## Cerium activity across a reduced ceria film

### Problem

A model film of composition $\mathrm{CeO}_x$, with $x = 2-y$, is equilibrated with oxygen at 1300 K. A carrier gas that does not dissolve in the film holds the total pressure at $P$ = 10⁵ Pa. The film stays a single uniform phase with the components Ce and O. It is under the hydrostatic pressure $P$, and surface and strain energies are left out. The composition isotherm of this model film has the following readings.

| Reading $i$ | $p_i$ of O₂ (Pa) | $y_i$ |
|---|---|---|
| 1 | 10 | 0.002 |
| 2 | 0.1 | 0.005 |
| 3 | 10⁻³ | 0.012 |
| 4 | 10⁻⁵ | 0.028 |
| 5 | 10⁻⁷ | 0.064 |

State A is reading 1 and state B is reading 5. The gases are ideal. The cerium activity $a_\mathrm{Ce}$ refers to pure cerium metal at the same temperature and at a fixed reference pressure.

(a) Derive the relation between $a_\mathrm{Ce}$ and the isotherm.

(b) Find $a_\mathrm{Ce}(B)/a_\mathrm{Ce}(A)$ and the change in the chemical potential of cerium. Interpolate $x$ linearly in $\ln p_{\mathrm{O_2}}$, and give bounds that do not need this interpolation.

(c) Find the factors by which the equilibrium partial pressures of the vapour species Ce, CeO and CeO₂ change from A to B.

(d) In a second run the same pairs $(p_i, y_i)$ are recorded while the total pressure falls from 10⁵ Pa at A to 10⁴ Pa at B. Find the correction to $\ln[a_\mathrm{Ce}(B)/a_\mathrm{Ce}(A)]$. The lattice constant of fluorite CeO₂ is 5.411 Å (compiled value, Stimac 2024, room temperature presumed). Assume that the film keeps the corresponding volume per cerium atom at all its compositions and at 1300 K.

### Solution

**(a) The relation.** The Gibbs energy of the film is homogeneous of first degree in the amounts $n_\mathrm{Ce}$ and $n_\mathrm{O}$, so

$$G = n_\mathrm{Ce}\,\mu_\mathrm{Ce} + n_\mathrm{O}\,\mu_\mathrm{O}.$$

Its differential is also

$$dG = -S\,dT + V\,dP + \mu_\mathrm{Ce}\,dn_\mathrm{Ce} + \mu_\mathrm{O}\,dn_\mathrm{O}.$$

Subtracting this from the differential of the first expression gives the Gibbs–Duhem equation. Division by $n_\mathrm{Ce}$ at constant $T$ yields

$$d\mu_\mathrm{Ce} + x\,d\mu_\mathrm{O} = V_\mathrm{m}\,dP, \qquad x = \frac{n_\mathrm{O}}{n_\mathrm{Ce}}, \qquad V_\mathrm{m} = \frac{V}{n_\mathrm{Ce}}.$$

Equilibrium with the gas requires $\mu_\mathrm{O} = \tfrac12\mu_{\mathrm{O_2}}$. For an ideal gas at constant $T$ this means

$$d\mu_\mathrm{O} = \tfrac12 RT\,d\ln p_{\mathrm{O_2}}.$$

The definition of activity gives $d\mu_\mathrm{Ce} = RT\,d\ln a_\mathrm{Ce}$. Hence

$$\ln\frac{a_\mathrm{Ce}(B)}{a_\mathrm{Ce}(A)} = -\frac12\int_A^B x\,d\ln p_{\mathrm{O_2}} + \frac{1}{RT}\int_A^B V_\mathrm{m}\,dP.$$

At constant total pressure the second integral vanishes. The first contains measured quantities alone, so no model of the solution of vacancies in the oxide enters.

**(b) The activity ratio.** Let $\Delta_i = \ln(p_i/p_{i+1})$, which is positive because the oxygen pressure falls from each reading to the next. The integral of a linear function over an interval is its mean end value times the length of the interval. Therefore

$$\ln\frac{a_\mathrm{Ce}(B)}{a_\mathrm{Ce}(A)} = \sum_{i=1}^{4}\frac{x_i+x_{i+1}}{4}\,\Delta_i .$$

All entries of the next table are dimensionless.

| Interval | $\Delta_i$ | $(x_i+x_{i+1})/2$ | Contribution to the sum |
|---|---|---|---|
| 1 to 2 | 4.605 | 1.9965 | 4.597 |
| 2 to 3 | 4.605 | 1.9915 | 4.586 |
| 3 to 4 | 4.605 | 1.9800 | 4.559 |
| 4 to 5 | 4.605 | 1.9540 | 4.499 |

The sum is 18.24, which gives

$a_\mathrm{Ce}(B)/a_\mathrm{Ce}(A)$ = 8.36 × 10⁷.

The chemical potential of cerium rises by

$\mu_\mathrm{Ce}(B)-\mu_\mathrm{Ce}(A) = RT\ln[a_\mathrm{Ce}(B)/a_\mathrm{Ce}(A)]$ = 197 kJ/mol.

The bounds follow from thermodynamic stability. In a stable phase $\mu_\mathrm{O}$ does not decrease when oxygen is added at fixed $n_\mathrm{Ce}$, $T$ and $P$. Thus $x$ does not increase as $p_{\mathrm{O_2}}$ falls, and between two readings it lies between $x_{i+1}$ and $x_i$. It follows that

$$\frac12\sum_{i=1}^{4}x_{i+1}\Delta_i \;\le\; \ln\frac{a_\mathrm{Ce}(B)}{a_\mathrm{Ce}(A)} \;\le\; \frac12\sum_{i=1}^{4}x_i\Delta_i .$$

The two sums are 18.17 and 18.31. For exact readings the activity ratio therefore lies between 7.78 × 10⁷ and 8.97 × 10⁷, whatever the course of the isotherm between the readings.

A film with $x=2$ throughout would have the ratio $p_1/p_5$ = 1.00 × 10⁸. The upper bound lies below this value: the oxygen deficit lowers the rise in cerium activity.

**(c) The vapour species.** For $m = 0, 1, 2$ consider the equilibrium

$$\mathrm{Ce} + \frac m2\,\mathrm{O_2} \rightleftharpoons \mathrm{CeO}_m(\mathrm{g}),$$

where Ce on the left is cerium at its activity in the film. At constant $T$ its equilibrium constant fixes the quotient $p_{\mathrm{CeO}_m}/(a_\mathrm{Ce}\,p_{\mathrm{O_2}}^{m/2})$. Thus

$$\frac{p_{\mathrm{CeO}_m}(B)}{p_{\mathrm{CeO}_m}(A)} = \frac{a_\mathrm{Ce}(B)}{a_\mathrm{Ce}(A)}\left(\frac{p_5}{p_1}\right)^{m/2}.$$

With the ratio from part (b), the factors are:

- Ce: 8.36 × 10⁷
- CeO: 8360
- CeO₂: 0.836

Inserting the result of part (a) at constant $P$ gives the slope of each line in a volatility diagram:

$$\frac{d\ln p_{\mathrm{CeO}_m}}{d\ln p_{\mathrm{O_2}}} = \frac{m-x}{2}.$$

All readings have $1<x<2$. The pressures of Ce and CeO therefore rise on reduction, while that of CeO₂ falls. The slope for CeO₂ is $y/2$, so its change comes entirely from the nonstoichiometry.

From A at the right to B at the left, the pressure of Ce rises much more steeply than that of CeO, while that of CeO₂ stays almost level. The figure shows the three equilibrium partial pressures, each divided by its value at A, against $p_{\mathrm{O_2}}$ at 1300 K and a constant total pressure of 10⁵ Pa. Between the readings $x$ is interpolated linearly in $\ln p_{\mathrm{O_2}}$, as in part (b).

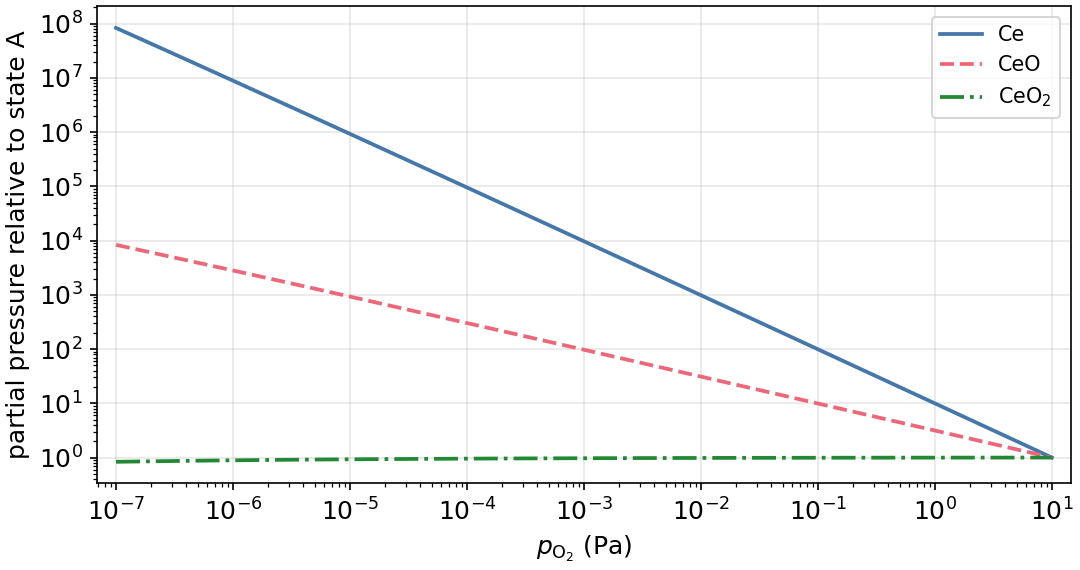

**(d) The pressure correction.** The fluorite cell holds four cerium atoms. With lattice constant $a$, the volume per mole of cerium is

$V_\mathrm{m} = N_\mathrm{A}a^3/4$ = 23.9 cm³/mol.

Since $V_\mathrm{m}$ is constant by assumption, the second integral of part (a) becomes

$$\delta = \frac{V_\mathrm{m}\,(P_B-P_A)}{RT}.$$

The product of volume and pressure change is −2.15 J/mol, and $RT$ is 1.081 × 10⁴ J/mol. Hence

$\delta$ = −1.99 × 10⁻⁴.

The fall in total pressure lowers the logarithm of the activity ratio by this amount. Its magnitude is less than one hundredth of the half-width of the interval between the bounds in part (b). For this run, the relation at constant $P$ thus gives the activity ratio with a pressure error well inside the uncertainty left by the spacing of the readings.